Dear colleague,

When carrier extraction suddenly shifts your ring's resonance, the output rings at the \emph{final} detuning between laser and resonance. One cavity mode and one bus waveguide show this exactly, and the whole trace fits in one line.

Write all fields as slowly varying amplitudes times $e^{-i\omega_L t}$, with $\omega_L$ the fixed laser frequency. Let $|a|^2$ be the energy in the ring, $|s|^2$ the constant input power and $|b|^2$ the output power. The detuning is $\Delta=\omega_L-\omega_0$, with $\omega_0$ the resonance frequency; both are angular frequencies. The amplitude decays at $g=g_i+g_c$, where $g_i$ stands for internal loss and $g_c$ for coupling to the bus. With $\kappa=\sqrt{2g_c}$ and a suitable choice of phases,
\begin{equation}
\frac{da}{dt}=(i\Delta-g)\,a+\kappa s,\qquad b=s-\kappa a .
\label{eq:cmt}
\end{equation}

Here are the premises. At $t=0$ extraction switches $\Delta$ from $\Delta_1$ to $\Delta_2$. Carriers may also absorb, so I let the decay rate change from $g_1$ to $g$ through the internal loss, with $g_c$ fixed. The ring has settled before the step, and $a$ is continuous across it.

\textbf{The general statement.} Setting $da/dt=0$ gives the two steady fields
\begin{equation}
a_1=\frac{\kappa s}{g_1-i\Delta_1},\qquad a_2=\frac{\kappa s}{g-i\Delta_2}.
\end{equation}
After the step, $a-a_2$ obeys the equation without the drive. Hence
\begin{equation}
a(t)=a_2+(a_1-a_2)\,e^{(i\Delta_2-g)t}.
\label{eq:a}
\end{equation}
With $b_j=s-\kappa a_j$, the output field is $b_2+(b_1-b_2)e^{(i\Delta_2-g)t}$, and its power is
\begin{equation}
|b|^2=|b_2|^2+|b_1-b_2|^2e^{-2gt}
+2e^{-gt}\,\mathrm{Re}\!\left[b_2^*(b_1-b_2)e^{i\Delta_2t}\right].
\label{eq:power}
\end{equation}
The last term is a beat at frequency $|\Delta_2|/(2\pi)$ that decays at $g$. The middle term does not oscillate and decays at $2g$. The beat arises because the transient part $a-a_2$ oscillates at the new resonance frequency and, coupled into the bus, interferes with the steady output $b_2$ at the laser frequency.

Could the beat be missing? Its coefficient contains
\begin{equation}
b_2=s\,\frac{g_i-g_c-i\Delta_2}{g-i\Delta_2},
\end{equation}
with $g_i$ taken after the step. This cannot vanish for $\Delta_2\neq0$. A detuned final state therefore gives a beat whenever $a_1\neq a_2$.

\textbf{The smallest model.} Now keep the loss constant, $g_1=g$, and choose critical coupling, $g_i=g_c=g/2$, so that $\kappa^2=g$. Start on resonance, $\Delta_1=0$, and let extraction lower $\omega_0$, so that $\Delta_2>0$. Then $b_1=0$: the output starts dark. With $x=\Delta_2/g$ one finds $b_2=-ixs/(1-ix)$, and the transmission $T=|b|^2/|s|^2$ becomes
\begin{equation}
T(t)=T_\infty\left[1-2e^{-gt}\cos(\Delta_2t)+e^{-2gt}\right],
\qquad T_\infty=\frac{x^2}{1+x^2}.
\label{eq:T}
\end{equation}
The three terms in the bracket are the three terms of (\ref{eq:power}): final level, beat and non-oscillating decay.

For numbers, take a model ring at a laser wavelength of 1550 nm. I assume a loaded quality factor $Q=\omega_L/(2g)$ of 10000 and a final detuning $\Delta_2/(2\pi)$ of 40 GHz. Then $1/g$ is 16.5 ps, the energy lifetime $1/(2g)$ is 8.23 ps, and the beat period is 25 ps. The ratio $x$ is 4.14, and the final transmission $T_\infty$ is 0.945.

At the times $t_n=n\pi/\Delta_2$ the cosine is $(-1)^n$, so
\begin{equation}
T(t_n)=T_\infty\left[1-(-1)^ne^{-gt_n}\right]^2 .
\label{eq:tn}
\end{equation}
The separate contributions to $T$, each including the factor $T_\infty$, are:

\begin{center}
\begin{tabular}{ccccc}
$n$ & $t_n$ (ps) & beat & $2g$ term & $T(t_n)$\\
\hline
1 & 12.5 & 0.884 & 0.207 & 2.036\\
2 & 25.0 & -0.414 & 0.045 & 0.576\\
3 & 37.5 & 0.194 & 0.010 & 1.148\\
4 & 50.0 & -0.091 & 0.002 & 0.856
\end{tabular}
\end{center}

The first entry exceeds one: for a while, more power leaves than enters. Equation (\ref{eq:cmt}) accounts for it through
\begin{equation}
\frac{d|a|^2}{dt}=|s|^2-|b|^2-2g_i|a|^2 .
\end{equation}
When $|b|^2>|s|^2$, the right-hand side is negative, and the excess comes out of the stored energy.

The peak itself comes slightly before $t_1$. Differentiating (\ref{eq:T}) gives
\begin{equation}
\frac{dT}{dt}=2gT_\infty e^{-gt}\left[\cos(\Delta_2t)+x\sin(\Delta_2t)-e^{-gt}\right].
\end{equation}
The slope is positive just after the step and negative at $t_1$, so a maximum lies between. Solving for the zero of the bracket puts it at 11.1 ps, where $T$ is 2.09.

You can also read the decay rate from a trace. Under the premises of this model, (\ref{eq:tn}) with $n=1$ gives
\begin{equation}
g=-\frac{1}{t_1}\ln\!\left[\sqrt{\frac{T(t_1)}{T_\infty}}-1\right],\qquad t_1=\frac{\pi}{\Delta_2}.
\end{equation}

\textbf{Comparison with the general statement.} Because the model starts at $\Delta_1=0$, its final detuning equals the size of the step. To see which of the two sets the beat frequency, run the step backwards, from $\Delta_1=xg$ to $\Delta_2=0$, with the same constant $g$. The step is just as large, but now $b_2=0$, and (\ref{eq:power}) leaves
\begin{equation}
T_{\rm back}(t)=\frac{x^2}{1+x^2}\,e^{-2gt}.
\end{equation}
There is no ringing at all. The final detuning sets the beat frequency, and the size of the step does not.

Running the step backwards is compared here with the original step: the plot shows the transmission against time for both directions, with $Q$ fixed at 10000 and a step of 40 GHz in $\Delta/(2\pi)$. The step away from resonance makes the output swing above the input power and ring down to $T_\infty$, while the step onto resonance lets it fall smoothly from that same level to zero.

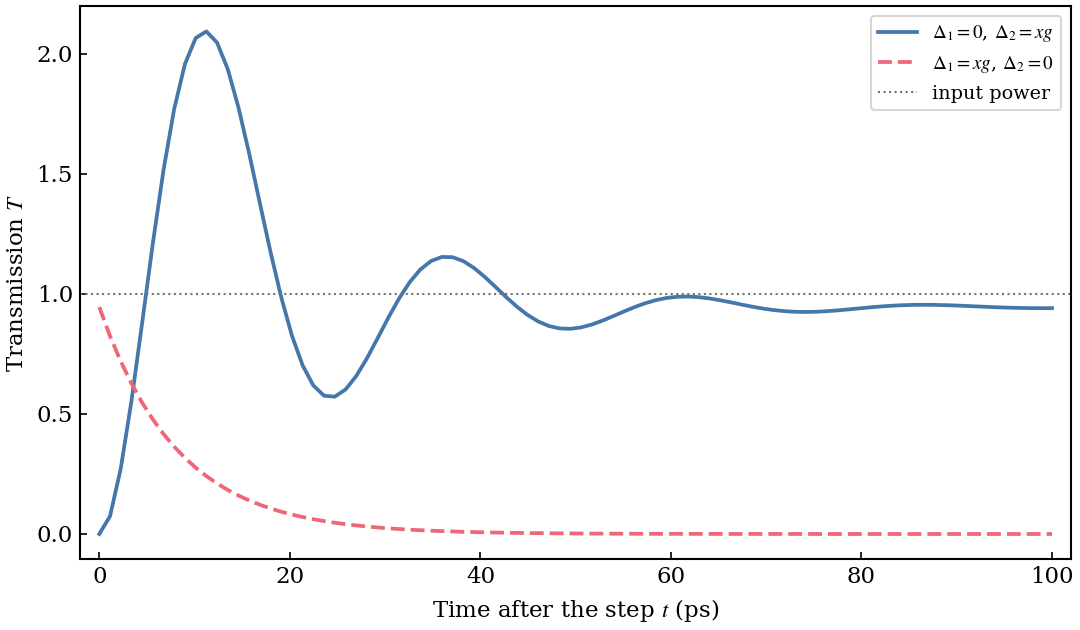

Next, let the carriers absorb before they are extracted. Keep the final state of the model, but assume that the initial decay rate $g_1$ is 1.2 times $g$. The initial transmission is then $(1-g/g_1)^2$, or 0.0278, in place of zero. At $t_1$ the transmission is 1.83, in place of 2.04. The beat frequency and both decay rates stay as they were, because $g_1$ enters (\ref{eq:a}) through $a_1$ alone.

Finally, suppose that extraction takes a finite time and ends at $t_e$, after which $\Delta=\Delta_2$ and the decay rate is $g$. Solving (\ref{eq:cmt}) from that moment on gives
\begin{equation}
a(t)=a_2+\left[a(t_e)-a_2\right]e^{(i\Delta_2-g)(t-t_e)},\qquad t\ge t_e .
\end{equation}
The history of the extraction is contained in the single complex number $a(t_e)$. It sets the strength and phase of the ringing, while $\Delta_2$ and $g$ set its frequency and decay. So fit the part of your trace after $t_e$ with a constant, a beat decaying at $g$ and a plain exponential decaying at $2g$. The formula for $g$ from $T(t_1)$ requires the sudden step and the dark start; this fit requires neither.